The weak-coupling assumption behind the Marcus hopping rate

The Marcus rate of electron transfer is proportional to the square of the electronic coupling V. When the rate is derived from Landau–Zener hops, this proportionality comes from a single step, in which the probability of a hop is replaced by its term of lowest order in V². We locate that step, undo it while keeping the other premises, and evaluate the resulting correction for a small polaron in a model oxide.

The hopping model

An electron occupies one of two sites. The two diabatic states, 1 and 2, are coupled by a constant matrix element V > 0. Their energies depend on one nuclear coordinate x, of mass m and angular frequency ω:

U₁(x) = ½mω²x²,  U₂(x) = ½mω²(x − x₀)² + ΔG,  (1)

with x₀ > 0. The curvatures are equal, so the offset ΔG is also the free-energy change of the transfer 1 → 2, negative for a downhill hop. The reorganisation energy is λ = ½mω²x₀². The gap U₁ − U₂ = mω²x₀x − λ − ΔG is linear in x and vanishes at x_c = (λ + ΔG)/(mω²x₀). The height of this crossing above the minimum of U₁, and the difference of the two forces there, are

E_c = (λ + ΔG)²/(4λ),  |ΔF| = mω²x₀ = ω√(2mλ).  (2)

We take |ΔG| < λ. The crossing then lies between the two minima, and the slopes of U₁ and U₂ at x_c have opposite signs. Four premises define the dynamics.

(i) The nuclei move classically on one diabatic curve at a time. Changes of state take place at x_c and leave the velocity unchanged.

(ii) A passage through x_c at speed v changes the diabatic state with the Landau–Zener probability for a linear crossing traversed at constant speed,

P = 1 − exp(−z),  z = 2πV²/(ħv|ΔF|).  (3)

(iii) Electronic coherence is lost between passages, so that probabilities, and not amplitudes, are multiplied and added.

(iv) The crossing lies many k_BT above both minima, and trajectories arrive from well 1 with a thermal distribution at temperature T. A trajectory keeps its energy while it is on the branches that rise above the crossing. Once it descends into either well, it is thermalised there.

The assumption to be examined is a fifth one, weak coupling: z may be treated as small for every trajectory.

From passages to a rate

Let W be the probability that a trajectory which reaches x_c from well 1, moving to the right, ends in well 2. At the first passage it changes state with probability P and descends into well 2. With probability 1 − P it stays on U₁, climbs, turns and comes back moving to the left. If it again stays on U₁, it has returned to well 1. If it changes state, with probability P, it climbs the left branch of U₂, turns and meets the crossing a third time. It now descends into well 2 if it stays on U₂, with probability 1 − P. Alternatively, two further changes of state, with probability P², bring it back to the same situation. By premise (iii) these histories add:

W = P + (1 − P)²P(1 + P² + P⁴ + …) = 2P/(1 + P).  (4)

By premise (iv) all these passages occur at the same speed. Inserting (3) gives

W(z) = 2[1 − exp(−z)]/[2 − exp(−z)] = 2z − 3z² + O(z³).  (5)

The normalised thermal distribution of position and velocity on U₁ is

ρ(x, v) = [mω/(2πk_BT)] exp{−[½mv² + U₁(x)]/(k_BT)}.

The rate is the flux arriving at the crossing, weighted by W:

k = ∫₀^∞ v ρ(x_c, v) W dv.  (6)

Introduce the reduced speed u = v√[m/(2k_BT)], so that the kinetic energy at the crossing is u²k_BT. With (2), the exponent in (3) becomes z = a/u, where

a = πV²/[ħω√(λk_BT)].  (7)

The rate then takes the form

k = (ω/2π) exp[−E_c/(k_BT)] κ(a),  κ(a) = ∫₀^∞ 2u exp(−u²) W(a/u) du.  (8)

The weight 2u exp(−u²) integrates to one, so the transmission coefficient κ is the average of W over the thermal flux. The coupling enters through the single dimensionless number a.

Where weak coupling enters

The fifth assumption replaces W by 2z. One z comes from the outward passage and one from the return. Since 2z = 2a/u, the speed in the flux cancels, and the integral in (8) becomes

κ_M = 4a ∫₀^∞ exp(−u²) du = 2√π a.  (9)

With (7) and (8) the frequency cancels as well, and what remains is the Marcus rate,

k_M = (2π/ħ) V² (4πλk_BT)^(−1/2) exp[−(λ + ΔG)²/(4λk_BT)].  (10)

However small V is, z is not small for the slowest trajectories. For u < 2a the substitute 2z exceeds one, which a probability cannot do. These trajectories carry a fraction 1 − exp(−4a²) of the flux, which is of second order in a. Because the speed has cancelled, they supply a fraction erf(2a) of the integral (9), which is of first order. The slow end of the distribution therefore has to be treated with care in finding the first correction.

The sign of the correction follows without an expansion in a. With y = exp(−z), equation (5) reads W = 1 − y/(2 − y). Expanding in powers of y/2 and using Σ 2⁻ⁿ = 1 gives

W(z) = Σ 2⁻ⁿ [1 − exp(−nz)],  (11)

where sums over n run from 1 to ∞ here and below. Each ratio [1 − exp(−nz)]/z falls monotonically from its value n at z = 0, and Σ n2⁻ⁿ = 2. Hence W/(2z) falls monotonically from one. The ratio of the rate (8) to the Marcus rate is

r(a) = k/k_M = (2/√π) ∫₀^∞ exp(−u²) [W(z)/(2z)] du,  z = a/u.  (12)

It tends to one as a → 0 and decreases monotonically with a. Under premises (i) to (iv), the Marcus rate is an upper bound on the rate.

The first correction

Inserting the term −3z² of (5) into (8) would give −6a² ∫₀^∞ exp(−u²) du/u, which diverges logarithmically at u = 0. Thus κ has no Taylor expansion to second order in a. To find its behaviour we use (11) to write

κ(a) = Σ 2⁻ⁿ g(na),  g(b) = ∫₀^∞ 2u exp(−u²) [1 − exp(−b/u)] du,  (13)

and study g for small b. Define R(z) = 1 − exp(−z) − z, which obeys |R| ≤ z²/2 for z ≥ 0. Separating the linear term gives

g(b) = √π b + ∫₀^∞ 2u exp(−u²) R(b/u) du.

Split the remaining integral at a speed u₀ with b ≪ u₀ ≪ 1. Both parts involve the exponential integral

E₁(ε) = ∫_ε^∞ exp(−t) dt/t = −γ − ln ε + O(ε),

where γ is Euler's constant.

For u > u₀ the argument of R is small, and R = −z²/2 + O(z³). This fast part contributes

−(b²/2) E₁(u₀²) ≈ b²(γ/2 + ln u₀).  (14)

For u < u₀ the Gaussian can be replaced by one. Changing the variable to z = b/u turns this slow part into 2b² ∫_ε^∞ R(z) dz/z³, with ε = b/u₀. Two integrations by parts, with R′ = exp(−z) − 1 and R″ = −exp(−z), give

∫_ε^∞ R(z) dz/z³ = R(ε)/(2ε²) + R′(ε)/(2ε) − ½E₁(ε) = −3/4 + ½(γ + ln ε) + O(ε).

The slow part therefore contributes

b²(γ − 3/2 + ln b − ln u₀).  (15)

The arbitrary speed u₀ drops out of the sum of (14) and (15), leaving

g(b) ≈ √π b − b²[ln(1/b) + (3/2)(1 − γ)].  (16)

The terms discarded are of order b³/u₀ and b²u₀². Choosing u₀ = b^(1/3) bounds them by a constant times b^(8/3). A bound of this form also holds for large b, because g lies between zero and one. We may therefore insert (16) into the sum (13) term by term. With Σ n2⁻ⁿ = 2 and Σ n²2⁻ⁿ = 6,

κ(a) ≈ 2√π a − 6a²[ln(1/a) − C],

C = (1/6) Σ n²2⁻ⁿ ln n − (3/2)(1 − γ) = 0.662.  (17)

Division by (9) gives the Marcus rate with its first correction:

k ≈ k_M {1 − (3a/√π)[ln(1/a) − C]}.  (18)

This holds under premises (i) to (iv) for a ≪ 1, with a remainder in the braces that is bounded by a constant times a^(5/3).

The logarithm arises from the speeds a ≪ u ≪ 1. In this range the term −3z² describes W − 2z and the Gaussian is close to one, so every factor of e in speed contributes the same amount, −6a², to κ. The coefficient has two sources, which appear on writing W = 2P − 2P² + … and P = z − z²/2 + …. One third of it comes from the saturation of the probability for a single passage. Two thirds come from the term −2P², which accounts for the way successive passages deplete and undo one another.

The parameter a does not contain ΔG. Forward and backward rates are therefore reduced by the same factor, and their ratio keeps the value exp[−ΔG/(k_BT)] that follows from (10), as detailed balance requires. The parameter does contain ω. At fixed λ, the corrected rate is lower for a slower nuclear mode, whereas k_M is independent of ω.

Size of the correction for a small polaron

Consider a model of a transition-metal oxide layer in a memory cell. An electron is self-trapped on one cation and hops along a chain of equivalent cations. At vanishing electric field ΔG = 0, and we describe each pair of neighbours by (1). We assume a reorganisation energy λ = 0.8 eV, a mode energy ħω = 10 meV, a coupling V = 5 meV and a site spacing d = 0.3 nm. All the numbers that follow belong to this model.

At T = 300 K the thermal energy is k_BT = 25.9 meV, so that ħω/(k_BT) = 0.387. The crossing lies at E_c = λ/4 = 200 meV, or 7.74 times k_BT. Equations (7) and (10) give

a = 0.0546,  k_M = 2.04 × 10⁸ s⁻¹.

The trajectories with u < 2a carry 1.2 % of the flux but supply 12 % of the Marcus rate. The first correction (18) lowers the rate by 20.8 %. Numerical integration of (8), without expansion in a, lowers it by 21.9 %, to k = 1.60 × 10⁸ s⁻¹. Because of the logarithm and its prefactor, the first correction is 3.8 times as large as a itself.

The table repeats the comparison for other assumed couplings, with the remaining parameters fixed.

V (meV) | a | k/k_M from (18) | k/k_M from (8)
1 | 0.00218 | 0.980 | 0.980
2 | 0.00874 | 0.940 | 0.939
5 | 0.0546 | 0.792 | 0.781
10 | 0.218 | 0.682 | 0.536

According to (18), the reduction reaches one tenth at a = 0.0174, which here means V = 2.8 meV. The factor in braces has a minimum at a = exp(−1 − C) = 0.190 and rises beyond it, whereas r(a) keeps falling. The last row lies past this minimum, where (8) has to be used in place of (18).

The parameter a alone fixes k/k_M, and the figure shows this ratio against a on a logarithmic axis, from both the full integral (8) and the first correction (18). The two curves fall together below the Marcus value of one and are still close at a = 0.0546, which corresponds to the model polaron with V = 5 meV at T = 300 K. At larger a they separate: (18) turns upward at a = 0.190, while the full result continues to fall.

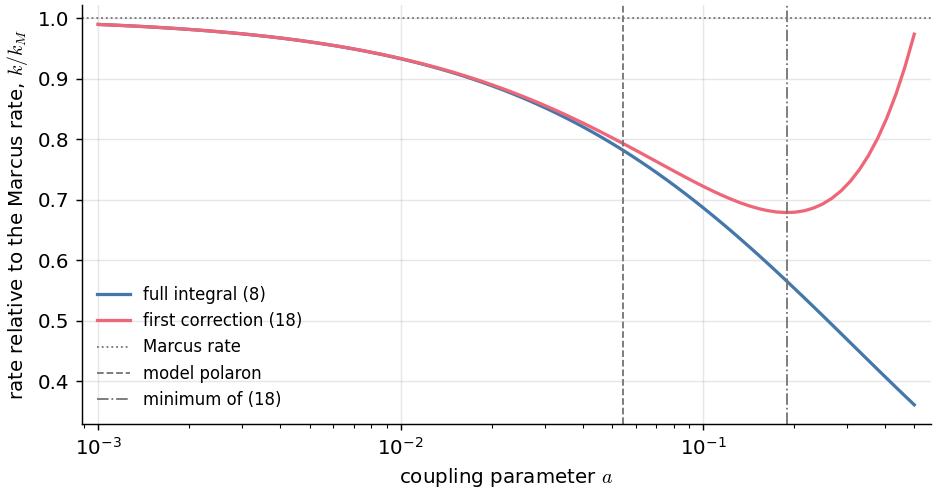

If successive hops are independent and occur at rate k towards each of the two neighbours, the diffusion coefficient is D = kd². The Einstein relation gives the mobility μ = ed²k/(k_BT), where e is the elementary charge. The mobility is thus reduced by the same factor r, from 7.12 × 10⁻⁶ to 5.56 × 10⁻⁶ cm²/(V s).

The dependence on coupling and temperature is governed by the logarithmic slope s = d ln r/d ln a. Differentiating (8) under the integral gives s = −0.175 for V = 5 meV. Since a is proportional to V², the local exponent of the rate is d ln k/d ln V = 2(1 + s) = 1.65, in place of the Marcus exponent of two. Since both a and the prefactor of (10) are proportional to T^(−1/2), the apparent activation energy is

E_app = k_BT² d ln k/dT = E_c − ½(1 + s)k_BT.  (19)

It rises from the Marcus value of 187.1 meV to 189.3 meV. In this model the correction changes the rate by about a fifth, but the slope of the Arrhenius plot by 1.2 %.

Finally, we can identify the trajectories on which the correction rests. Define the mixing zone by ½|U₁ − U₂| < V. It extends a distance V/(½|ΔF|) to either side of x_c. For ΔG = 0 each curve has a slope of magnitude |ΔF|/2 at the crossing, so to linear order the potential energy changes by V between the centre of the zone and its edge. A trajectory that climbs from x_c with kinetic energy below V, that is with u < √[V/(k_BT)] = 0.440, turns before it leaves the zone. Splitting the integral for 1 − r at this speed assigns 5.2 percentage points of the reduction to the faster trajectories and 16.7 to the slower ones. The larger part of the correction thus depends on premises (i) and (ii), which assign a hop at a single point, with the constant-speed probability (3), to these slow trajectories as well.